# Three freeze-out formulas and one sum rule

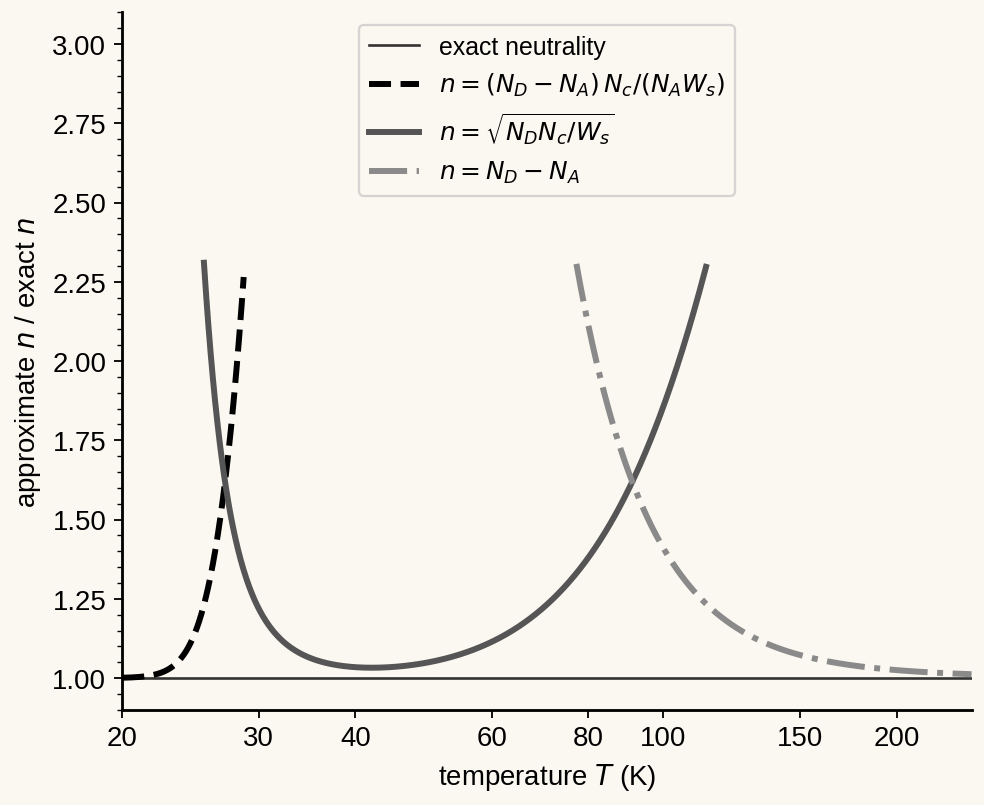

The model is a semiconductor with $N_D = 4.5\times10^{15}\ \mathrm{cm^{-3}}$ shallow donors, whose 1s level is valley-orbit split, and $N_A = 10^{-3}N_D$ ionised acceptors. Holes are neglected and the electron gas is non-degenerate. With $N_c$ the effective density of states of the band and $W_s=\sum g\,e^{E/kT}$ the sum over bound states of degeneracy $g$ and binding energy $E$, write $Q=N_c/W_s$.

## Derivation

There are $n+N_A$ ionised donors and $N_D-N_A-n$ neutral ones. Mass action therefore gives

$$n N_A + n^2 + nQ = Q\,(N_D-N_A).$$

Keeping only one term on the left gives, in order, the dashed, dark solid and dash-dotted approximations; the solid one also replaces $N_D-N_A$ by $N_D$, a shift of 0.05 %. Every omitted term is positive, so each formula overestimates $n$.

Let $r_1, r_2, r_3$ be the three plotted ratios, in the same order. Dividing by the right-hand side gives, up to that small shift,

$$\frac1{r_1}+\frac1{r_2^2}+\frac1{r_3}=1 .$$

Temperature, binding energies and degeneracies have dropped out of the relation between the curves.

Where two neighbouring curves cross, the third term is below 0.001. Setting the two ratios equal to $r$ leaves $1/r+1/r^2=1$, so

$$r=\frac{1+\sqrt5}{2}\approx1.618 .$$

The solid curve also has a floor. Since $r_1r_3=r_2^2\,(N_D-N_A)/N_A$, the sum $1/r_1+1/r_3$ is at least $2\sqrt{K}/r_2$, with $K=N_A/(N_D-N_A)$. Hence

$$r_2\ \ge\ \sqrt{K}+\sqrt{1+K}\approx1.032,$$

with equality at $Q=N_A$.

## Test on the curves

Lay a ruler across the two crossings. They should sit at the same height, although one marks the end of compensation control and the other the approach to donor exhaustion. Their temperatures are the places to change formula: dashed below the first, solid between them, dash-dotted above the second. Even with the best choice, the error at each change is about 62 %.

Away from the crossings, try 100 K. The solid curve reads about 1.85, contributing $1/1.85^2\approx0.29$. The dashed formula's term is negligible here, so the dash-dotted curve must lie near $1/0.71\approx1.41$. Check it there.

Finally, read the bottom of the solid curve. For weak compensation its height above the line at 1 is about $\sqrt{N_A/N_D}$, so squaring that small gap recovers the compensation ratio. Reducing the acceptor content a hundredfold would shrink the gap only tenfold, while the crossings would keep their height.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
